# The Vandermonde ground state beyond the harmonic trap

## The result and its premises

Take $N$ non-interacting, spin-polarised fermions of mass $m$ on a line, at zero temperature, in the potential $\tfrac12 m\omega^2z^2$. We write $x=z/a$ with $a=\sqrt{\hbar/m\omega}$ and measure energies in $\hbar\omega$. The ground state is

$$\Psi_0=C\,\Delta\,e^{-\sum_i x_i^2/2},\qquad \Delta=\prod_{i<j}(x_j-x_i),$$

$$C^{-2}=N!\prod_{n=0}^{N-1}2^{-n}\,n!\,\sqrt\pi,\qquad E_0=\frac{N^2}{2}.$$

$|\Psi_0|^2$ is the eigenvalue law of the Gaussian unitary ensemble with matrix weight $e^{-\mathrm{tr}M^2}$. For large $N$ its density tends to Wigner's semicircle, of radius $R=a\sqrt{2N}$.

The assumption examined here is that **the trap is harmonic**.

## Where it enters

Each oscillator orbital is a polynomial times one common Gaussian, $\phi_n\propto2^{-n}H_n(x)\,e^{-x^2/2}$, where $H_n$ is the Hermite polynomial and $2^{-n}H_n=x^n+\dots$. The Gaussians factor out of the Slater determinant of $n=0,\dots,N-1$. Row operations then remove the lower powers and leave $\det(x_j^{\,n})=\Delta$. The squared norms $2^{-n}n!\sqrt\pi$ give $C$, and the levels $n+\tfrac12$ add up to $E_0$. Both the product form and the energy thus rest on the harmonic orbitals.

## The first correction

Let the trap stiffen over a length $\ell$:

$$V(z)=\tfrac12m\omega^2z^2\left(1+\frac{z^2}{\ell^2}\right).$$

With the power sums $p_k=\sum_i x_i^k$ and the harmonic Hamiltonian $\mathcal H_0$,

$$\mathcal H=\mathcal H_0+\lambda p_4,\qquad \lambda=\frac{a^2}{2\ell^2}>0.$$

We work to first order in $\lambda$ at fixed $N$ and set $\Psi=\Psi_0(1+\lambda f)$ and $E=E_0+\lambda E_1$. Antisymmetry requires $f$ to be symmetric.

Since $\partial_i\ln|\Psi_0|=-x_i+\sum_{j\ne i}(x_i-x_j)^{-1}$, the product rule gives $(\mathcal H_0-E_0)\Psi_0f=\Psi_0\,\mathcal Lf$ with

$$\mathcal L=-\frac12\sum_i\partial_i^2+\sum_ix_i\partial_i-\sum_{i<j}\frac{\partial_i-\partial_j}{x_i-x_j}.$$

The first-order Schrödinger equation is therefore $\mathcal Lf=E_1-p_4$. Using $\sum_{i<j}(x_i^2+x_ix_j+x_j^2)=(N-\tfrac32)p_2+\tfrac12p_1^2$, we find

$$\mathcal Lp_4=4p_4-4Np_2-2p_1^2,$$

$$\mathcal Lp_2=2p_2-N^2,\qquad \mathcal Lp_1^2=2p_1^2-N.$$

These three polynomials and a constant suffice to solve the equation. Matching the terms in $p_4$, $p_2$ and $p_1^2$ fixes their coefficients in $f$, and the constant term fixes $E_1$:

$$\boxed{f=-\frac{p_4}{4}-\frac{Np_2}{2}-\frac{p_1^2}{4}+\frac{3E_1}{4},\qquad E_1=\frac{N(2N^2+1)}{4}}$$

The constant in $f$ follows from normalisation, $\langle f\rangle=0$, where brackets denote averages over $|\Psi_0|^2$. Because $\mathcal H_0$ is Hermitian, $\langle\mathcal Lg\rangle=0$ for each polynomial $g$ above. This supplies $\langle p_2\rangle=N^2/2$, $\langle p_1^2\rangle=N/2$ and $\langle p_4\rangle=E_1$.

## What changes

**The product form.** The factor $\Delta$ survives, but $p_1^2$ couples the coordinates. For $N\ge2$ and to first order,

$$\partial_1\partial_2\ln\frac{|\Psi|^2}{\Delta^2}=-\lambda.$$

This derivative vanishes for a law of the form $\Delta^2\prod_iw(x_i)$. Replacing the Gaussian by another one-particle weight $w$ therefore cannot reproduce the corrected state.

**Energy and width.** The relative energy shift is

$$\eta=\frac{\lambda E_1}{E_0}=\lambda\left(N+\frac1{2N}\right)=\frac{R^2}{4\ell^2}\left(1+\frac1{2N^2}\right).$$

For the width, multiply the harmonic potential by $\kappa$. Rescaling $x$ by $\kappa^{-1/4}$ gives $E=\kappa^{1/2}E_0+\lambda E_1/\kappa$. By the Hellmann–Feynman theorem, the mean of $p_2$ in the perturbed state is $2\,\partial E/\partial\kappa$ at $\kappa=1$, which equals $E_0(1-2\eta)$. The root-mean-square width $a\sqrt{N/2}$ thus shrinks by the fraction $\eta$.

**The state vector.** The correction $\lambda f\Psi_0$ has norm $s=\lambda\langle f^2\rangle^{1/2}$. Ladder operators give the non-zero elements of $x^4$, up to transposition:

$$\langle n|x^4|n\rangle=\tfrac34(2n^2+2n+1),$$

$$\langle n+2|x^4|n\rangle=\tfrac12(2n+3)\sqrt{(n+1)(n+2)},$$

$$\langle n+4|x^4|n\rangle=\tfrac14\sqrt{(n+1)(n+2)(n+3)(n+4)}.$$

At first order the perturbation lifts one fermion from a filled level $n<N$ to an empty level $k\ge N$. The resulting determinants are orthonormal, so

$$\langle f^2\rangle=\sum_{n<N\le k}\frac{|\langle k|x^4|n\rangle|^2}{(k-n)^2}=\frac{4N^4+5N^2}{8}+\frac{N^4+5N^2}{64},$$

where the two terms come from $k-n=2$ and $k-n=4$. Hence

$$s=\frac{\lambda N}{8}\sqrt{33N^2+45}.$$

A small relative energy shift requires $\lambda N\ll1$, whereas a small correction to the state vector requires $\lambda N^2\ll1$.

## Size for impenetrable $^{87}$Rb

Model the gas as impenetrable point bosons on a line at zero temperature. In the region $x_1<\dots<x_N$ they obey the same equation as the fermions, with a wave function that vanishes on the boundary. The lowest state has no node inside this region, so the Bose ground state is $|\Psi|$ in either trap (Girardeau's mapping). The sign relating the two states does not depend on $\lambda$, so the position law, $\eta$ and $s$ carry over.

Take $N$ = 20 atoms of mass 86.909 amu. The model trap has an assumed frequency $\omega/2\pi$ = 20 Hz and an assumed stiffening length $\ell$ = 100 µm. Then $a$ = 2.41 µm, $R$ = 15.3 µm and $\lambda$ = 2.91 × 10⁻⁴.

| Quantity | Harmonic trap | First-order change |
|---|---|---|
| Total energy divided by $h$ | 4000 Hz | +23.3 Hz |
| Root-mean-square width | 7.63 µm | −44.4 nm |

As a check, diagonalising the one-particle Hamiltonian in the lowest 40 oscillator states and adding its lowest $N$ levels gives a shift of 23.0 Hz. The first-order value exceeds this by 1.2 %.

In this model the energy rises and the width falls by $\eta$ = 0.58 %. The correction to the many-body state $|\Psi|$ has norm $s$ = 0.084, more than ten times $\eta$.

The two corrections draw apart as atoms are added, $s$ growing as $N^2$ and $\eta$ only as $N$ for large $N$. The figure shows both first-order results against $N$ on logarithmic axes, with the trap held fixed at $\lambda$ = 2.91 × 10⁻⁴. Near $N$ = 69 the formula for $s$ reaches one, so the correction to the state is no longer small, while $\eta$ is still only about 2.0 %.

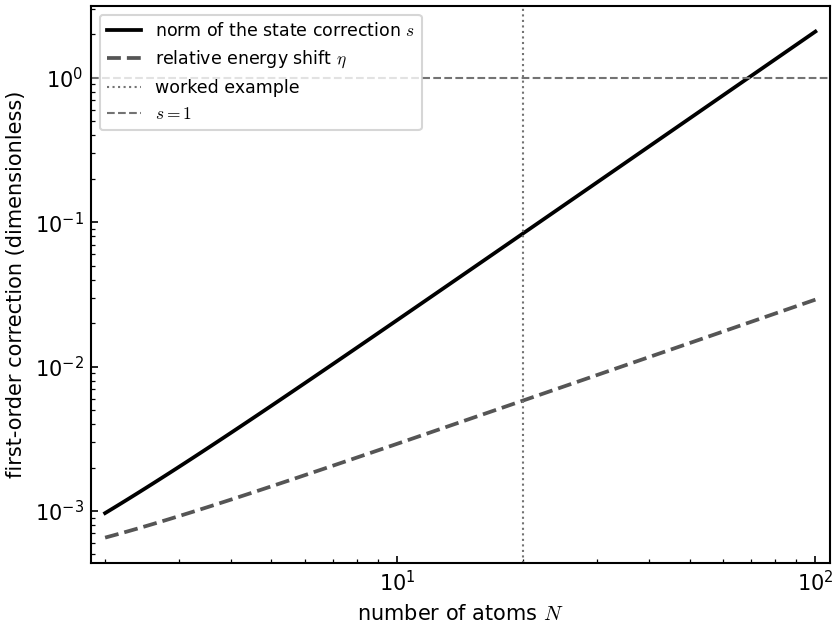

